# Depth of grinding cracks against grit penetration

A grit that penetrates a brittle wafer by $d$ under the peak normal load $P=bHd^2$, and drives a crack that obeys $\chi P=K_c c^{3/2}$, leaves a crack of depth

$$
c=\left(\frac{\chi bH}{K_c}\right)^{2/3}d^{4/3}=d\left(\frac{d}{d^*}\right)^{1/3},\qquad d^*=\left(\frac{K_c}{\chi bH}\right)^2 .
$$

Here $H$ is the hardness, $K_c$ the fracture toughness, and $b$ and $\chi$ are pure numbers. The two depths $c$ and $d$ are measured from the wafer surface as it was before the grit entered. The length $d^*$ is the penetration at which this law gives $c=d$.

## Problem

A 4H-SiC wafer is thinned by a coarse and then a fine grinding step. It is represented by a model wafer, isotropic and free of stress before grinding, with the assumed parameters below. Each grit is a cone whose contact radius is $a=td$, where $t$ is the tangent of the half-angle between axis and flank.

| Quantity | Value | Status |
|---|---|---|
| hardness $H$ (load over projected contact area) | 30 GPa | assumed |
| toughness $K_c$ | 3 MPa m$^{1/2}$ | assumed |
| crack coefficient $\chi$ | 0.15 | assumed |
| cone ratio $t=a/d$ | 1 | assumed |
| coarse penetration $d_1$ | 2 µm | given |
| fine penetration $d_2$ | 0.3 µm | given |
| wafer thickness during both steps | 100 µm | given |
| permitted crack depth $c_{\max}$ in part 4 | 1 µm | given |

Find

1. the crossing length $d^*$;
2. the load per grit and the crack depth in each step;
3. the layer below the coarse groove bottoms that must be removed to take out the coarse cracks, and the depth of the fine cracks below their own groove bottoms;
4. the largest penetration that keeps the crack depth within $c_{\max}$;
5. the change of these crack depths when the opening force is spread over the contact radius instead of acting at a point.

## Answers

1. $d^*=$ 45.0 nm.
2. Coarse step: $P_1=$ 377 mN and $c_1=$ 7.08 µm. Fine step: $P_2=$ 8.48 mN and $c_2=$ 0.564 µm.
3. The layer to remove is 5.08 µm thick. The fine cracks reach 0.264 µm below the fine groove bottoms.
4. $d_{\max}=$ 0.461 µm.
5. The depths rise by 1.3 % in the coarse step and by 4.9 % in the fine step.

These are results of the model wafer, since they rest on assumed parameters.

## Solution

### Load on a grit

The contact is treated as a normal indentation at full penetration, with a hardness that does not depend on size. The projected contact area of the cone is $\pi a^2=\pi t^2d^2$. Hardness times area gives the load:

$$
P=H\pi t^2d^2=bHd^2,\qquad b=\pi t^2 .
$$

For the given cone, $b=$ 3.14.

### Load and crack depth

The crack is a half-disc of radius $c$, normal to the surface and centred on the contact. The indented zone pushes its faces apart with a force $f$, the largest opening force during loading and unloading. Three premises fix the form of the stress intensity factor $K$ at the deepest point of the crack:

- The body is linear elastic outside the indented zone, so $K$ is proportional to $f$.
- The contact radius is small compared with $c$, while the wafer thickness and the distance to other cracks are large compared with $c$. The crack depth is then the one length that enters.
- Cone shape, hardness and elastic constants contain no length of their own, and $f$ is assumed to depend neither on $K_c$ nor on the crack. So $f$ is a fixed fraction of $P$.

The unit of $K$ is $\mathrm{Pa\,m^{1/2}}=\mathrm{N\,m^{-3/2}}$. A force and one length combine to this unit as force divided by length to the power $3/2$. Hence

$$
K=\frac{\chi P}{c^{3/2}},
$$

where $\chi$ collects the fraction $f/P$ and the geometric factor of the half-disc.

At fixed $P$,

$$
\frac{\partial K}{\partial c}=-\frac{3}{2}\,\frac{\chi P}{c^{5/2}}<0 .
$$

A starting flaw under the contact that is shallower than the depth at which $K=K_c$, yet large enough for this law to hold, therefore has $K>K_c$. It grows, $K$ falls, and growth stops at $K=K_c$. This gives $\chi P=K_cc^{3/2}$. The premise is that such a flaw exists and that none deeper than the resulting $c$ was there before.

### Crack depth and crossing length

Inserting the load gives

$$
\chi bHd^2=K_cc^{3/2}
\quad\Longrightarrow\quad
c=\left(\frac{\chi bH}{K_c}\right)^{2/3}d^{4/3}.
$$

Setting $c=d$ and dividing by $d^{3/2}$ leaves $\chi bH\,d^{1/2}=K_c$, so that

$$
d^*=\left(\frac{K_c}{\chi bH}\right)^2 .
$$

With this length, $(\chi bH/K_c)^{2/3}=(d^*)^{-1/3}$, and the depth law becomes

$$
\frac{c}{d}=\left(\frac{d}{d^*}\right)^{1/3},\qquad c^3d^*=d^4 .
$$

The ratio $c/d$ grows with penetration. The groove is assumed to keep the depth $d$ after unloading. For $d>d^*$ the crack front then lies below the groove bottom by $c-d$.

### Part 1: crossing length

The product in the denominator is

$\chi bH=$ 0.15 × 3.14 × 30 GPa $=$ 14.1 GPa.

The quotient has the unit $\mathrm{Pa\,m^{1/2}/Pa=m^{1/2}}$:

$K_c/(\chi bH)=$ 2.12 × 10⁻⁴ m$^{1/2}$.

Its square is a length, $d^*=$ 4.50 × 10⁻⁸ m $=$ 45.0 nm. Both given penetrations are larger than this.

### Part 2: loads and crack depths

The unit of $Hd^2$ is $\mathrm{Pa\,m^2=N}$. For the coarse step,

$P_1=$ 3.14 × 30 GPa × (2 µm)² $=$ 377 mN,

$c_1/d_1=$ (2000 nm / 45.0 nm)$^{1/3}=$ 3.54,

$c_1=$ 3.54 × 2 µm $=$ 7.08 µm.

For the fine step,

$P_2=$ 3.14 × 30 GPa × (0.3 µm)² $=$ 8.48 mN,

$c_2/d_2=$ (300 nm / 45.0 nm)$^{1/3}=$ 1.88,

$c_2=$ 1.88 × 0.3 µm $=$ 0.564 µm.

The wafer thickness is more than ten times $c_1$, as the premise of a thick body requires.

### Part 3: layers below the groove bottoms

The coarse groove bottoms lie at depth $d_1$ and the coarse crack fronts at depth $c_1$. The layer between them is

$c_1-d_1=$ 7.08 µm − 2 µm $=$ 5.08 µm.

Once this layer is gone, no coarse crack is left. The fine step makes its own cracks, which extend below its groove bottoms by

$c_2-d_2=$ 0.564 µm − 0.3 µm $=$ 0.264 µm.

### Part 4: permitted penetration

Solving $c^3d^*=d^4$ for the penetration gives

$$
d_{\max}=\left(c_{\max}^3\,d^*\right)^{1/4}.
$$

The bracket has the unit $\mathrm{m^4}$, and its fourth root is a length:

$d_{\max}=$ [(1 µm)³ × 0.0450 µm]$^{1/4}=$ 0.461 µm.

Since $c$ increases with $d$, every smaller penetration also meets the limit.

### Part 5: opening force spread over the contact

The effect of a finite contact radius is estimated from a full penny crack of radius $c$ in an unbounded isotropic body. For an axisymmetric opening pressure $p(r)$ on its faces, Sneddon's formula reads

$$
K=\frac{2}{\sqrt{\pi c}}\int_0^c\frac{p(r)\,r\,dr}{\sqrt{c^2-r^2}} .
$$

Let a force $F$ be spread evenly over $r<a$, so that $p=F/(\pi a^2)$ there and $p=0$ outside. The integral is then $p\,(c-\sqrt{c^2-a^2})$. For $a\to0$ at fixed $F$, the stress intensity factor tends to $F/(\pi c)^{3/2}$, which has the same power of $c$ as the law above. The ratio of the spread-force value to the point-force value is

$$
g(s)=\frac{2\left(1-\sqrt{1-s^2}\right)}{s^2}=\frac{2}{1+\sqrt{1-s^2}},\qquad s=\frac ac=\frac{td}{c}.
$$

It rises from 1 at $s=0$ to 2 at $s=1$.

The same factor is now assumed for the half-disc crack. The equilibrium condition becomes $\chi bHd^2g=K_cc^{3/2}$. Division by $K_cd^{3/2}$ gives an equation for $w=c/d$:

$$
w^{3/2}=\left(\frac{d}{d^*}\right)^{1/2}g\!\left(\frac tw\right).
$$

As $w$ increases, the left side rises and the right side falls, so there is at most one root. The numerical roots are:

| Step | $c/d$, point force | $c/d$, spread force | $c$, spread force |
|---|---|---|---|
| coarse | 3.54 | 3.59 | 7.18 µm |
| fine | 1.88 | 1.97 | 0.592 µm |

The relative shift is larger in the fine step, where the contact radius is a larger fraction of the crack depth.

The same equation fixes the meaning of $d^*$. At $c=d$ one has $w=1$ and $s=t$, and the condition gives $d=d^*/g(t)^2$. For the assumed cone, $t=1$ and $g=2$, so the spread force moves the crossing to $d^*/4=$ 11.3 nm. At the crossing the contact radius equals the crack depth, which contradicts the point-force premise. Thus $d^*$ is the length scale of the depth law and its extrapolated crossing with $c=d$. It is not a derived threshold below which cracks are absent.

The plot below shows $c/d$ against penetration for the point force and the spread force, with $H=$ 30 GPa, $K_c=$ 3 MPa m$^{1/2}$, $\chi=$ 0.15 and $t=$ 1 held fixed. The two curves lie close together at the coarse penetration and separate towards small $d$. The point-force curve crosses $c=d$ at $d^*=$ 45.0 nm, where the spread-force curve is still above that line.

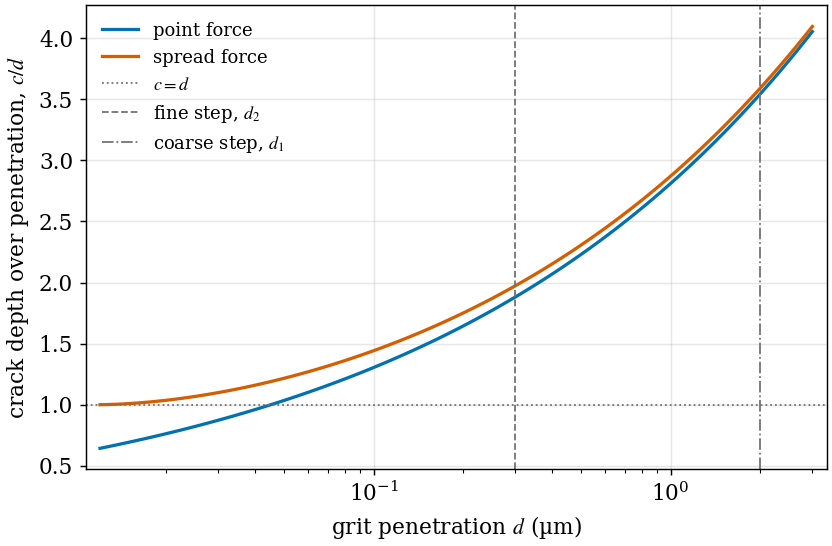

### Dependence on the assumed toughness

At fixed $d$, $\chi$, $b$ and $H$, the point-force law gives $c\propto K_c^{-2/3}$ and $d^*\propto K_c^2$. Doubling the assumed toughness multiplies every crack depth of part 2 by $2^{-2/3}=$ 0.630 and the crossing length by 4. By $d_{\max}\propto (d^*)^{1/4}$, it multiplies the permitted penetration by $\sqrt2$.